# Keeping, mixing or replacing a density

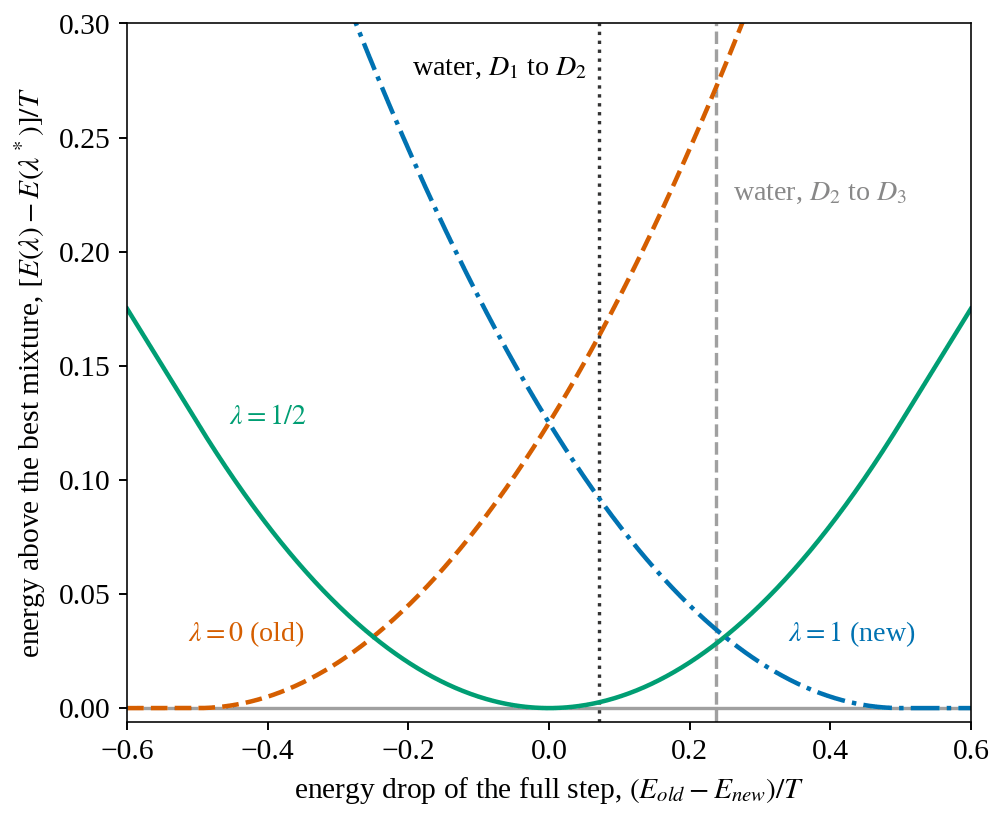

A Hartree–Fock calculation improves its electron density matrix step by step. After each step one can keep the old matrix ($\lambda=0$), take the new one ($\lambda=1$), or average them ($\lambda=1/2$). The Hartree–Fock energy is quadratic in the density matrix, so along the line between the two it is a parabola in $\lambda$. Its curvature $T$, positive here, sets the unit on both axes.

Follow the lowest of the three coloured curves from left to right. The choice passes from old to average to new, and it changes at the two crossings on the green curve. A full step that lowers the energy can therefore still be worse than stopping halfway.

The crossings also locate the best mixture, $\lambda^*$. While $\lambda^*$ lies between 0 and 1, each choice costs $\tfrac12(\lambda-\lambda^*)^2$ in units of $T$. Equal costs mean equal distances from $\lambda^*$, so where green meets blue, $\lambda^*=3/4$.

The vertical lines mark two early, unconverged steps for water. Find the dashed grey one: it passes so close to a crossing that averaging and replacing are nearly equally good. Mixing in about three quarters of the new matrix beats both.